How small must q be for the Guinier law, and what does Rg measure?

I am modelling small-angle X-ray scattering from silver-rich Guinier–Preston zones in an aluminium wiring film, and I want to get their size from I(q) = I(0) exp(−q²Rg²/3). How small must q be, and what replaces the law at large q? How does Rg respond if the zones are flattened or elongated, differ in size, sit in a silver-depleted halo, or are numerous enough to get in each other's way? I would like the leading corrections and the crossovers, with numbers.

Answer

For identical particles of uniform contrast, randomly oriented and at uncorrelated positions, the variable that has to be small is u = qRg. The first correction to ln I is κu⁴, where κ is a pure number fixed by the shape. A spread of sizes, a halo and crowding act earlier, at order q², and so change the radius that you read off. I take these effects one at a time.

1. Premises and dimensions

Assume elastic single scattering (the first Born approximation) with polarisation factor 1. For wavelength λ and scattering angle 2θ, q = (4π/λ) sin θ. A particle is described by its contrast Δρ(r), its scattering length density minus that of the uniform matrix. The contrast is real and vanishes beyond a finite distance. To begin with, the particles are identical, randomly oriented and at uncorrelated positions, with number density n. Their intensities then add, and the cross-section per unit volume and solid angle is

I(q) = n × orientation average of |∫Δρ(r) exp(iq·r) d³r|².  (1)

Let B = ∫Δρ d³r be nonzero. Then I(0) = nB², and we define P(q) = I(q)/I(0).

The contrast has dimension length⁻², so I has dimension length⁻¹. Measuring r in units of a particle size ℓ turns (1) into

I = nΔρ²ℓ⁶ G(qℓ),

where Δρ now sets the scale of the contrast and the dimensionless function G depends on the shape and contrast profile. For uniform particles of volume V and volume fraction φ = nV, I(0) = φΔρ²V. Enlarging the particles at fixed φ therefore raises I(0) as ℓ³ and narrows the curve as 1/ℓ.

2. Small q

Write ⟨…⟩ for an average with weight Δρ/B, taken over one point r or over two independent points r and r′ at distance s = |r − r′|. The orientation average of a phase factor in (1) is sin(qs)/(qs), so

P = ⟨sin(qs)/(qs)⟩ = 1 − q²⟨s²⟩/6 + q⁴⟨s⁴⟩/120 − …  (2)

Put the origin at the centre of contrast, where the mean position vector vanishes, and define

Rg² = ⟨r²⟩ = ∫Δρ r² d³r / ∫Δρ d³r,  Mᵢⱼ = ⟨rᵢrⱼ⟩.

Insert s² = r² + r′² − 2r·r′. Terms linear in either position vector average to zero, which leaves

⟨s²⟩ = 2Rg²,  ⟨s⁴⟩ = 2⟨r⁴⟩ + 2Rg⁴ + 4 tr(M²).

For contrast of one sign Rg² is positive. The logarithm of (2) is then

ln P = −u²/3 + κu⁴ + O(u⁶),
κ = [⟨r⁴⟩ + 2 tr(M²)]/(60Rg⁴) − 7/180.  (3)

The first term is the Guinier law. A uniform contrast cancels from the weight, so a uniform particle has the same Rg for X-rays and neutrons.

For κ ≠ 0 the quartic term reaches a tolerance δ at

u = (δ/|κ|)^(1/4).  (4)

It also biases a fit. Fit a straight line to ln I against u², with uniform weight from 0 to U². The least-squares slope of u⁴ against u² on this interval is U², so the fitted slope is −1/3 + κU². To leading order the fitted radius is

Rg(1 − 3κU²/2).  (5)

3. Shape

Sphere. For uniform contrast and radius R, ⟨r²⟩ = 3R²/5, ⟨r⁴⟩ = 3R⁴/7 and tr(M²) = Rg⁴/3. Hence

Rg² = 3R²/5,  κ = −1/126.

The curve bends below the Guinier line, and by (5) the fit overestimates Rg.

Ellipsoid. In the unit ball ⟨r₁²⟩ = 1/5, ⟨r₁⁴⟩ = 3/35 and ⟨r₁²r₂²⟩ = 1/35. Stretch it to semi-axes a, b, c and set t = (a⁴ + b⁴ + c⁴)/(a² + b² + c²)². Then ⟨r⁴⟩/Rg⁴ = 5(1 + 2t)/7 and tr(M²)/Rg⁴ = t, with

Rg² = (a² + b² + c²)/5,  κ = (36t − 17)/630.

For a spheroid with b = a and c = εa the limits are

ε ≪ 1:  Rg ≈ a√(2/5) (1 + ε²/4),  κ → 1/630,
ε ≫ 1:  Rg ≈ (c/√5)(1 + 1/ε²),  κ → 19/630.

The axial and transverse contributions to Rg² are equal at ε = √2. The coefficient κ vanishes where 19ε⁴ − 68ε² + 4 = 0, that is at ε = 0.245 and ε = 1.88. These two spheroids follow the Guinier line through order u⁴, which the sphere does not.

Cylinder. For radius R and length L, the second and fourth moments are R²/2 and R⁴/3 across the axis, and L²/12 and L⁴/80 along it. Let f = L²/(12Rg²) be the axial share of Rg². Then ⟨r⁴⟩/Rg⁴ = 4(1 − f)²/3 + 2f(1 − f) + 9f²/5 and tr(M²)/Rg⁴ = (1 − f)²/2 + f², with

Rg² = R²/2 + L²/12,  κ = f(31f − 20)/450.

The limits are

L ≪ R:  Rg ≈ (R/√2)[1 + L²/(12R²)],  κ ≈ −L²/(135R²),
L ≫ R:  Rg ≈ (L/√12)(1 + 3R²/L²),  κ ≈ 11/450 − 14R²/(25L²).

The crossover is at L = √6 R, and κ changes sign at L/R = 3.30. In both limits the short dimension enters Rg at second order, so Rg mainly measures the long one.

4. Large q

For the sphere the integral in (1) is BΦ(x), with x = qR and

Φ(x) = 3(sin x − x cos x)/x³ = 1 − x²/10 + x⁴/280 − …

Squaring gives

P = [9/(2x⁶)] [1 + x² + (x² − 1) cos 2x − 2x sin 2x].  (6)

The non-oscillating part is [9/(2x⁴)](1 + 1/x²). Its leading term is Porod's law, I = 6πφΔρ²/(Rq⁴). At fixed φ this tail falls as 1/R while I(0) grows as R³. The first zero of P lies at tan x = x, or x = 4.49.

The amplitude of a cylinder is the product of a disc factor and a line factor. With α the angle between the axis and q, and J₁ the Bessel function,

P = ∫ [2J₁(qR sin α)/(qR sin α)]² [sin(½qL cos α)/(½qL cos α)]² sin α dα,  (7)

where α runs from 0 to π/2.

For qR ≪ 1 the first factor is 1 − O(q²R²), and the particle scatters as a line. On a line the reduced distance v = s/L has density 2(1 − v). With y = qL and Si the sine integral, (2) gives

P = 2 Si(y)/y − 2(1 − cos y)/y² = π/y − 2/y² + O(y⁻³),

the last form holding for large y. A needle thus has a 1/q regime for 1/L ≪ q ≪ 1/R.

For qL ≪ 1 the second factor is 1 − O(q²L²), and the remaining Bessel integral is

P = (2/x²)[1 − J₁(2x)/x].

At large x the bracket differs from 1 by an oscillation that decays as x^(−3/2). A platelet thus has a 1/q² regime for 1/R ≪ q ≪ 1/L. At small x the same expression is 1 − x²/6 + x⁴/72 − x⁶/1440 + …, so ln P = −u²/3 + u⁶/1620 + …. This supplies the leading correction for the thin disc, whose κ is zero.

Define the crossover to a power law q⁻ᵐ as the point where the logarithmic slope of the Guinier curve, −2u²/3, equals −m. This gives u = √(3m/2): √(3/2) for a needle, √3 for a platelet and √6 for a sphere.

5. Spread of sizes

Take spheres of one contrast, and let E[…] be the number average over their radii. Each scatters with weight B² ∝ R⁶, and each has P = 1 − q²R²/5 + 3q⁴R⁴/175 − …. Averaging and taking the logarithm restores the form (3), with

Rg² = (3/5) E[R⁸]/E[R⁶],
κ = E[R¹⁰] E[R⁶]/(21 E[R⁸]²) − 1/18.

Let ln R be normally distributed with standard deviation σ, and let R₀ be the median radius. Then E[Rᵏ] = R₀ᵏ exp(k²σ²/2), and

Rg = √(3/5) R₀ exp(7σ²),  κ = exp(4σ²)/21 − 1/18.  (8)

For small σ the radius grows by the fraction 7σ². The exponent reaches 1 at σ = 1/√7. For large σ the expansion is confined to ever smaller u, because the u⁴ term of P equals the u² term in size at u = √7 exp(−2σ²).

In between, κ vanishes at exp(4σ²) = 7/6, or σ = 0.196. There the plot is straight through order u⁴, although Rg exceeds that of the median sphere by a factor 1.31. A straight Guinier plot therefore does not establish a single size.

6. A depleted halo

Superpose on one sphere, of scattering length B₁, a concentric uniform deficit of radius ΛR (Λ > 1) and scattering length −ηB₁. With contrast proportional to solute excess, η is the fraction of the zone's excess that was drawn from this halo. The amplitude is

B₁[Φ(x) − ηΦ(Λx)] = B₁[(1 − η) + (ηΛ² − 1)x²/10 + …].  (9)

For 0 ≤ η < 1 it follows that I(0) = nB₁²(1 − η)² and

Rg² = (3R²/5)(1 − ηΛ²)/(1 − η).  (10)

For small η, Rg² falls by the fraction η(Λ² − 1). It passes through zero at η = 1/Λ². Beyond that it is negative, so I rises from q = 0 and has a maximum at nonzero q. The contrast-weighted Rg² is then no squared geometrical length.

As η approaches 1, the two terms displayed in (9) become equal at x² = 10(1 − η)/(ηΛ² − 1), which tends to zero. At η = 1 the premise B ≠ 0 is lost, and the small-q law becomes

I ≈ nB₁²(Λ² − 1)²(qR)⁴/100.

For a wide halo, Λ ≫ 1, use the bound |Φ(y)| ≤ 3√(1 + y²)/y³. Once Λx ≫ 1, the halo term in (9) is at most about 3η/(Λx)². The Guinier law of the bare zone therefore reappears for 1/(ΛR) ≪ q ≲ 1/R.

7. Crowding

For identical spheres with correlated positions, (1) is multiplied by the structure factor S(q) = 1 + n∫[g(r) − 1] exp(iq·r) d³r, where g is the pair distribution. Assume hard spheres to lowest order in density, so that g = 0 for r < 2R and g = 1 beyond. The excluded volume is a sphere of radius 2R, and

S = 1 − 8φΦ(2qR) = 1 − 8φ + (16/5)φq²R² + …

Add ln S to ln P. To first order in φ, I(0) is multiplied by 1 − 8φ and the apparent Rg² by 1 − 16φ. The apparent radius is

Rg(1 − 8φ),  for 16φ ≪ 1.  (11)

"Dilute" to a relative tolerance δ in the radius thus means φ < δ/8. To first order in both φ and σ², the shifts in (8) and (11) cancel at φ = 7σ²/8.

8. Numbers for a model film

The material parameters below are assumed, so the results belong to the model. Assume one fcc lattice with cell edge a₀ = 0.4 nm for zone and matrix. Assume spherical zones of radius 2 nm at volume fraction 0.002, with a silver atom fraction that exceeds that of the matrix by Δc = 0.5. Let each atom scatter with length Zrₑ, where rₑ is the classical electron radius and Z is 13 for Al and 47 for Ag. Then

Δρ = (4/a₀³) Δc ΔZ rₑ = 2.99 × 10¹¹ cm⁻²,
n = 5.97 × 10¹⁶ cm⁻³,
I(0) = φΔρ²V = 6.01 cm⁻¹,
Rg = 1.55 nm.

For δ = 0.01, (4) puts the end of the Guinier range at u = 1.06. Solving with the full form (6) gives u = 1.04, or q = 0.674 nm⁻¹. At λ = 0.15 nm this is a scattering angle of 0.0161 rad. The crossover to Porod's law lies at 1.58 nm⁻¹ and the first zero at 2.25 nm⁻¹.

Now reshape the zone at constant volume into a cylinder, with assumed ratios L/R = 0.4 (platelet) and L/R = 20 (needle). Let D be the departure ln P + u²/3 at u = 1, computed from (6) or (7); its leading term is κ.

Sphere:  Rg = 1.55 nm,  κ = −0.00794,  D = −0.00835
Platelet:  Rg = 2.14 nm,  κ = −0.00111,  D = −5.88 × 10⁻⁴
Needle:  Rg = 4.72 nm,  κ = 0.0231,  D = 0.0248

All three have the same I(0), and the needle departs furthest from the Guinier line. It crosses over to the 1/q law at 0.260 nm⁻¹, and the thin-line premise ends near 1/R = 1.23 nm⁻¹.

The variable u = qRg runs along the axis of the plot, which shows the departure ln P + u²/3 from (6) and (7) for the sphere, the platelet (L/R = 0.4) and the needle (L/R = 20). The sphere bends below the Guinier line and reaches the tolerance δ = 0.01 at u = 1.04, while the needle bends above it and reaches δ already near u = 0.8; up to these points both stay close to their leading terms κu⁴. The platelet remains well within the tolerance over the whole range shown.

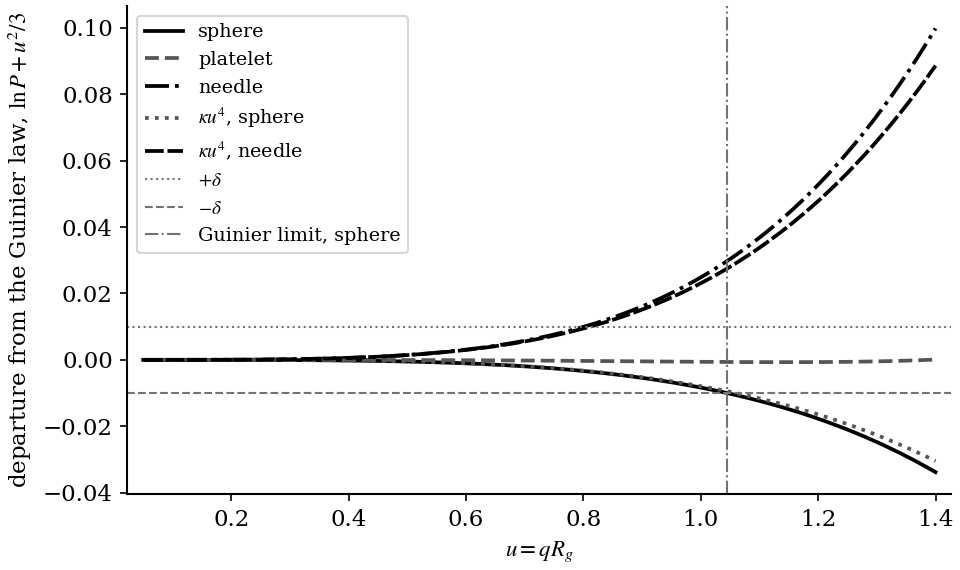

Returning to spheres, the four effects on the measured radius, each taken alone, are these.

Fit range: fitting up to U = 1 raises it by 1.2%, from (5).

Crowding: the assumed volume fraction lowers it by 1.6%, from (11).

Size spread: an assumed σ = 0.15, with median radius 2 nm, raises it by 17%, to 1.81 nm, from (8).

Halo: assumed values Λ = 3 and η = 0.05 lower it by 24%, to 1.18 nm, from (10). With this Λ the Guinier slope vanishes at η = 0.111. At η = 1 the intensity starts from zero and peaks at q = 0.821 nm⁻¹.

In this model the size spread and the halo each shift Rg by more than the fit range and crowding combined. Both act on the q² coefficient itself, so measuring at smaller q removes neither.